# Diffraction efficiency of a grating light valve

A grating light valve is a row of parallel reflecting ribbons in which every second ribbon can be pulled toward the substrate. The following premises hold in all problems.

- The ribbons run along $y$ and repeat along $x$, and $z$ points from the substrate toward the light source. The upper ribbons reflect at $z=0$ and the lowered ones at $z=-d$.
- The array is infinite, and its period $\Lambda$ contains one upper and one lowered ribbon. Unless a problem states otherwise, the ribbons are flat, have the same width $\Lambda/2$ and leave no gaps.
- The light is a monochromatic scalar wave $U e^{-i\omega t}$ in vacuum, with wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. It arrives at normal incidence with unit amplitude.
- The array acts as a thin mask: each point of a ribbon reflects like an infinite plane mirror at the same height, and edges and side walls do not scatter. All ribbons have the same amplitude reflection coefficient $r_0$ and reflectance $R=|r_0|^2$.

## Problem 1. The phase step

Find the reflected field $r(x)$ in the plane $z=0$ over one period. Put the centre of an upper ribbon at $x=0$.

**Solution.** The incident wave is $e^{-ikz}$. On a mirror at $z=-d$ it has the value $e^{ikd}$, so the reflected wave leaves that mirror with amplitude $r_0e^{ikd}$. It then travels upward as

$$U_{\rm r}=r_0e^{ikd}\,e^{ik(z+d)}=r_0\,e^{2ikd}\,e^{ikz}.$$

Relative to the reflection from an upper ribbon, it has gained the round-trip phase

$$\varphi=2kd=\frac{4\pi d}{\lambda}. \tag{1}$$

The reflected field in the plane $z=0$ is therefore

$$r(x)=\begin{cases} r_0, & -\Lambda/4<x<\Lambda/4,\\ r_0e^{i\varphi}, & \Lambda/4<x<3\Lambda/4,\end{cases} \tag{2}$$

repeated with period $\Lambda$.

## Problem 2. Orders and their power

For any periodic $r(x)$, find the directions of the reflected waves and the fraction of the incident power in each. Define the diffraction efficiency in the paraxial limit.

**Solution.** Expand the field in a Fourier series, with the integral taken over one period:

$$r(x)=\sum_{m=-\infty}^{\infty}c_m e^{2\pi imx/\Lambda},\qquad c_m=\frac1\Lambda\int r(x)\,e^{-2\pi imx/\Lambda}\,dx. \tag{3}$$

Above the array the field obeys the Helmholtz equation $\nabla^2U+k^2U=0$. Each term of the series continues as an outgoing or decaying wave:

$$U_{\rm r}=\sum_m c_m e^{2\pi imx/\Lambda}e^{iq_mz},\qquad q_m^2=k^2-\left(\frac{2\pi m}{\Lambda}\right)^2 .$$

For $|m|\lambda<\Lambda$, $q_m$ is real and positive. Order $m$ is then a plane wave at an angle $\theta_m$ to the normal, with

$$\sin\theta_m=\frac{m\lambda}{\Lambda},\qquad q_m=k\cos\theta_m. \tag{4}$$

For $|m|\lambda>\Lambda$, $q_m$ is positive imaginary and the order decays with height.

The power flux along $z$ is proportional to $\mathrm{Im}(U^*\,\partial U/\partial z)$, which has magnitude $k$ for the incident wave. Averaging the reflected flux over a period removes the products of different orders, because their exponentials in $x$ are orthogonal. A decaying order contributes nothing, since $iq_m$ is real for it. A propagating order contributes $q_m|c_m|^2$, so its power fraction is

$$\frac{P_m}{P_{\rm in}}=|c_m|^2\cos\theta_m. \tag{5}$$

At fixed $m$, $\cos\theta_m\to1$ as $\lambda/\Lambda\to0$. We define the diffraction efficiency as this paraxial limit:

$$\eta_m=|c_m|^2. \tag{6}$$

At a finite period the power fraction (5) does not exceed $\eta_m$.

## Problem 3. The efficiency of each order

Evaluate $c_m$ and $\eta_m$ for the profile (2).

**Solution.** A strip of width $b$ centred at $x_c$ contributes the integral

$$\frac1\Lambda\int_{x_c-b/2}^{x_c+b/2}e^{-2\pi imx/\Lambda}\,dx=e^{-2\pi imx_c/\Lambda}\,\frac{\sin(\pi mb/\Lambda)}{\pi m} \tag{7}$$

for $m\ne0$, and $b/\Lambda$ for $m=0$. Both ribbons have $b=\Lambda/2$. The upper one has $x_c=0$. The lowered one has $x_c=\Lambda/2$, which gives the factor $e^{-i\pi m}=(-1)^m$. Adding the two contributions,

$$c_0=r_0\,\frac{1+e^{i\varphi}}{2},\qquad c_m=r_0\left[1+(-1)^me^{i\varphi}\right]\frac{\sin(\pi m/2)}{\pi m}\quad(m\ne0).$$

For even $m\neq0$ the sine vanishes. For odd $m$ its square is 1 and the bracket is $1-e^{i\varphi}$. The squared moduli follow from

$$|1+e^{i\varphi}|^2=4\cos^2\frac\varphi2,\qquad |1-e^{i\varphi}|^2=4\sin^2\frac\varphi2 .$$

By (1), $\varphi/2=2\pi d/\lambda$, so

$$\eta_0=R\cos^2\frac{2\pi d}{\lambda}, \tag{8}$$

$$\eta_m=\frac{4R}{\pi^2m^2}\sin^2\frac{2\pi d}{\lambda}\quad(m\text{ odd}), \tag{9}$$

and $\eta_m=0$ for even $m\ne0$. In particular, each first order has

$$\boxed{\eta_{+1}=\eta_{-1}=\frac{4R}{\pi^2}\sin^2\frac{2\pi d}{\lambda}}$$

At $d=0$ the array is a plane mirror, with $\eta_0=R$ and no light in any other order.

## Problem 4. The power balance and the maximum

(a) Show that the efficiencies add up to $R$.

(b) Find the largest combined efficiency $\eta_\pm=\eta_{+1}+\eta_{-1}$ of the two first orders and the depths at which it occurs. Account for the remaining light.

**Solution.** (a) The sum of $1/m^2$ over the positive odd integers is the full sum less its even terms:

$$\frac{\pi^2}{6}-\frac14\cdot\frac{\pi^2}{6}=\frac{\pi^2}{8}.$$

The negative odd orders contribute as much again. Equations (8) and (9) then give

$$\sum_m\eta_m=R\cos^2\frac{2\pi d}{\lambda}+\frac{4R}{\pi^2}\cdot\frac{\pi^2}{4}\sin^2\frac{2\pi d}{\lambda}=R .$$

This agrees with Parseval's theorem, by which $\sum_m|c_m|^2$ equals the average of $|r(x)|^2$ over a period. Lowering the ribbons thus redistributes the reflected light without changing the sum of the efficiencies.

(b) From (9),

$$\eta_\pm=\frac{8R}{\pi^2}\sin^2\frac{2\pi d}{\lambda}\le\frac{8R}{\pi^2}. \tag{10}$$

Equality holds at $d=\lambda/4,\ 3\lambda/4,\ 5\lambda/4,\dots$, where $e^{i\varphi}=-1$ and the zero order vanishes. For lossless ribbons, $R=1$, in the paraxial limit, each first order then carries 40.5 percent of the incident power, and the two together carry 81.1 percent.

All odd orders share the same dependence on $d$, so their ratios are independent of the depth. In the paraxial limit the first orders take the fraction $8/\pi^2$ of the light removed from the zero order. The two third orders take $8/(9\pi^2)$, or 9.0 percent, and the odd orders with $|m|\ge5$ take the remaining 9.9 percent.

## Problem 5. Other layouts, gaps and contrast

(a) Can a different division of the period between the two heights, still without gaps, exceed the bound (10)?

(b) Let both ribbons keep their centres but shrink to the width $F\Lambda/2$, with fill factor $0<F\le1$. Assume that the gaps return no light. Find $\eta_0$ and $\eta_\pm$.

(c) The valve is read out in the first orders. Its bright state has $d=\lambda/4$, and its dark state has a residual offset $d=\delta$, with $0<\delta<\lambda/4$. Find the contrast $K$, the ratio of bright to dark power.

**Solution.** (a) Let the upper level occupy any set $S$ of strips within the period. The field is the constant $r_0e^{i\varphi}$ plus an extra term $r_0(1-e^{i\varphi})$ on $S$. The constant does not contribute to $c_1$, so

$$c_1=r_0\,(1-e^{i\varphi})\,J,\qquad J=\frac1\Lambda\int_S e^{-2\pi ix/\Lambda}\,dx .$$

The coefficient $c_{-1}$ has $J^*$ in place of $J$ and hence the same modulus. Writing $J=|J|e^{-i\psi}$ gives

$$|J|=\frac1\Lambda\int_S\cos\left(\frac{2\pi x}{\Lambda}-\psi\right)dx\le\frac1\pi ,$$

because the integral is largest when $S$ is the half period on which the cosine is positive. Therefore

$$\eta_\pm=8R\,|J|^2\sin^2\frac\varphi2\le\frac{8R}{\pi^2}.$$

No gapless two-level layout exceeds (10), and two ribbons of equal width attain it. For a single upper ribbon of width $f\Lambda$, equation (7) gives $|J|=\sin(\pi f)/\pi$, so unequal widths multiply (10) by $\sin^2(\pi f)$.

(b) Equation (7) with $b=F\Lambda/2$ gives

$$c_0=r_0F\,\frac{1+e^{i\varphi}}{2},\qquad c_{\pm1}=r_0\,(1-e^{i\varphi})\,\frac{\sin(\pi F/2)}{\pi}.$$

The efficiencies are

$$\eta_0=RF^2\cos^2\frac{2\pi d}{\lambda},\qquad \eta_\pm=\frac{8R}{\pi^2}\sin^2\frac{\pi F}{2}\,\sin^2\frac{2\pi d}{\lambda}. \tag{11}$$

The gaps lower both efficiencies but leave the best depth at $\lambda/4$. The first orders still vanish at $d=0$, where the pattern has the period $\Lambda/2$.

(c) In the ratio of two values of (11) the factors containing $R$ and $F$ cancel:

$$K=\frac{1}{\sin^2(2\pi\delta/\lambda)}.$$

A contrast of at least $K_0$ therefore requires

$$\delta\le\frac{\lambda}{2\pi}\arcsin\frac{1}{\sqrt{K_0}}. \tag{12}$$

## Problem 6. The voltage for a given depth

A ribbon of length $L$ is fixed at $y=\pm L/2$. It consists of a dielectric of thickness $t_n$ and relative permittivity $\varepsilon_n$ with a metal coating on top, and it lies across a vacuum gap $g$ above a conducting substrate. The coating of every second ribbon is held at a voltage $V$ relative to the substrate. The other ribbons are at the substrate potential and stay flat.

Model the ribbon as a string without bending stiffness, with a constant tension $N$ per unit width. Treat each element as a parallel-plate capacitor without fringe fields.

(a) Find the voltage that holds the centre at depth $d<g$.

(b) Find the largest depth that can be reached by raising the voltage quasi-statically from zero, assuming that the ribbon does not touch the substrate first.

**Solution.** (a) Let $D(y)$ be the downward deflection, with $D(0)=d$. The gap and the dielectric are capacitors in series, so the capacitance per area is

$$C=\frac{\varepsilon_0}{h-D},\qquad h=g+\frac{t_n}{\varepsilon_n}.$$

The downward pressure at fixed voltage is $\tfrac12V^2\,\partial C/\partial D$. Balancing it against the tension gives

$$N\,\frac{d^2D}{dy^2}=-\frac{\varepsilon_0V^2}{2(h-D)^2}.$$

With $u=D/h$ and $\xi=2y/L$, and primes for derivatives with respect to $\xi$, this becomes

$$u''=-\frac{\beta}{(1-u)^2},\qquad \beta=\frac{\varepsilon_0V^2L^2}{8Nh^3},\qquad u(\pm1)=0. \tag{13}$$

At the centre $u=u_0=d/h$ and $u'=0$. Multiplying (13) by $u'$ and integrating from the centre gives

$$u'^2=2\beta\left(\frac{1}{1-u_0}-\frac{1}{1-u}\right).$$

Substitute $u=u_0-\tau^2$, so that $\tau$ runs from 0 at the centre to $\sqrt{u_0}$ at the support. The half length of the ribbon, which is 1 in the variable $\xi$, is then

$$1=\sqrt{\frac{2(1-u_0)}{\beta}}\int_0^{\sqrt{u_0}}\sqrt{1-u_0+\tau^2}\;d\tau .$$

The integral equals $\tfrac12\left[\sqrt{u_0}+(1-u_0)\operatorname{artanh}\sqrt{u_0}\right]$. Solving for $\beta$ and then for $V$,

$$\beta(u_0)=\frac{1-u_0}{2}\left[\sqrt{u_0}+(1-u_0)\operatorname{artanh}\sqrt{u_0}\right]^2,\qquad V=\sqrt{\frac{8Nh^3\,\beta(u_0)}{\varepsilon_0L^2}}. \tag{14}$$

(b) Differentiating (14) gives

$$\frac{d\sqrt{2\beta}}{du_0}=\frac32\sqrt{\frac{1-u_0}{u_0}}\left[1-\frac{1}{3(1-u_0)}-\sqrt{u_0}\,\operatorname{artanh}\sqrt{u_0}\right].$$

The bracket falls monotonically from $2/3$ at $u_0=0$ to $-\infty$ as $u_0\to1$, so $\beta$ has a single maximum. Solving numerically for the zero of the bracket gives $u_p$ = 0.388, where $\beta_p$ = 0.350.

For $\beta>\beta_p$ equation (13) has no solution, and the ribbon is pulled in. The largest depth reached is $u_ph$. The quarter-wave depth lies below it if

$$h>\frac{\lambda}{4u_p}. \tag{15}$$

## Problem 7. Aluminium-coated silicon nitride ribbons at 532 nm

A valve with aluminium-coated silicon nitride ribbons is lit at $\lambda$ = 532 nm. All values in the following table are assumed parameters of a model device, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Period $\Lambda$ | 8 µm |
| Ribbon length $L$ | 200 µm |
| Vacuum gap $g$ | 600 nm |
| Nitride thickness $t_n$ | 100 nm |
| Nitride tensile stress $\sigma_n$ | 800 MPa |
| Nitride relative permittivity $\varepsilon_n$ | 7 |
| Aluminium thickness $t_a$ | 50 nm |
| Aluminium tensile stress $\sigma_a$ | 100 MPa |
| Reflectance $R$ of the coating | 0.9 |

(a) Find the smallest depth of the bright state, the first-order angle, the drive voltage and the pull-in voltage.

(b) Tabulate the voltage and the efficiencies at the ribbon centre from rest to the bright state.

(c) The light covers a central strip of length $\ell$ = 20 µm along the ribbons. Treating each cross-section as a grating with its local depth, bound the loss caused by the curvature of the lowered ribbons in the bright state.

(d) Find the largest dark-state offset that allows a contrast of 1000.

(e) Give the peak first-order efficiency without gaps, and with assumed non-reflecting gaps of 0.5 µm between neighbouring ribbons.

**Solution.** (a) By (10) the bright state has $d=\lambda/4$ = 133 nm. By (4) the first orders leave at $\pm$3.81°. At this angle the factor $\cos\theta_1$ in (5) puts their power fraction below the paraxial efficiency by a relative amount of 0.22 percent.

The tension per unit width is $N=\sigma_nt_n+\sigma_at_a$ = 85 N/m, and the effective gap is $h$ = 614 nm. Condition (15) requires $h$ to exceed 342 nm, and it is met.

The bright state has $u_0$ = 0.217. Equation (14) gives $\beta$ = 0.290 and a drive voltage of 11.4 V. With $\beta_p$ it gives a pull-in voltage of 12.5 V. The depth at pull-in is 239 nm, which is less than $g$, as Problem 6(b) assumed.

(b) The voltages follow from (14) and the paraxial efficiencies, given in percent, from (8) and (10). By Problem 4(a) the paraxial efficiencies of the higher orders sum to $R-\eta_0-\eta_\pm$.

| $d$ | $d$ (nm) | $V$ (V) | $\eta_0$ | $\eta_\pm$ | $R-\eta_0-\eta_\pm$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 90.0 | 0 | 0 |
| $\lambda/16$ | 33.25 | 6.63 | 76.8 | 10.7 | 2.5 |
| $\lambda/8$ | 66.50 | 8.93 | 45.0 | 36.5 | 8.5 |
| $3\lambda/16$ | 99.75 | 10.39 | 13.2 | 62.3 | 14.6 |
| $\lambda/4$ | 133.00 | 11.36 | 0 | 73.0 | 17.0 |

(c) Since $u\le u_0$, equation (13) gives $|u''|\le\beta/(1-u_0)^2$. The lit strip has $|\xi|\le\ell/L$. Integrating twice from the centre shows that the depth within the strip falls short of $\lambda/4$ by at most

$$\Delta=\frac{h\beta}{2(1-u_0)^2}\left(\frac{\ell}{L}\right)^2,$$

which is 1.45 nm. By (10) the local efficiency is at least $\cos^2(2\pi\Delta/\lambda)$ times its peak value. The relative loss is thus at most $\sin^2(2\pi\Delta/\lambda)$, or 0.029 percent.

(d) Equation (12) with $K_0$ = 1000 limits the height difference between the two sets of ribbons in the dark state to 2.68 nm.

(e) The gaps give the fill factor $F$ = 0.875. By (11) they multiply the first-order efficiency by $\sin^2(\pi F/2)$ = 0.962. At the depth of 133 nm the peak efficiencies, in percent of the incident power, are:

| Ribbons | Each first order | Both first orders |
|---|---|---|
| Lossless, gapless | 40.5 | 81.1 |
| $R$ = 0.9, gapless | 36.5 | 73.0 |
| $R$ = 0.9, with gaps | 35.1 | 70.2 |

Driven at 11.4 V, the gapless model valve extinguishes the zero order at the ribbon centre and has a combined first-order efficiency of 73.0 percent at 532 nm, which is the bound $8/\pi^2$ multiplied by the reflectance of the coating.

The zero order, the two first orders and the higher orders are compared in the plot as functions of the drive voltage, using (8), (10) and (14) at the ribbon centre of the gapless valve with $R$ = 0.9 and $\lambda$ = 532 nm. The paraxial efficiencies change little at low voltage, and the first orders reach their peak at 11.4 V, where the zero order vanishes. Beyond this voltage the depth exceeds $\lambda/4$ and the light returns steeply to the zero order, until the curves end just below pull-in at 12.5 V.

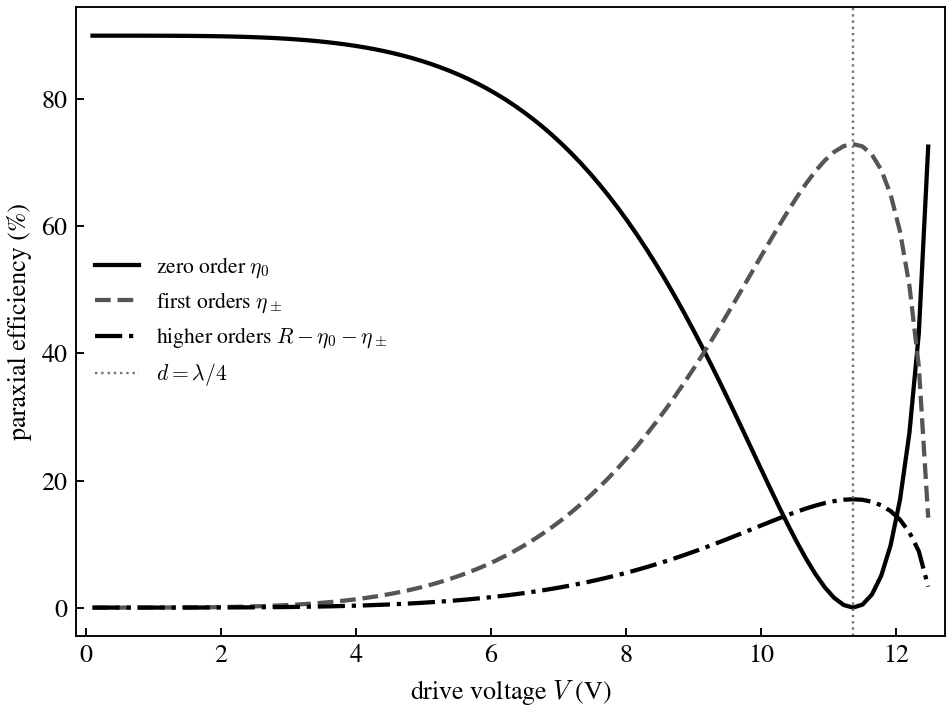

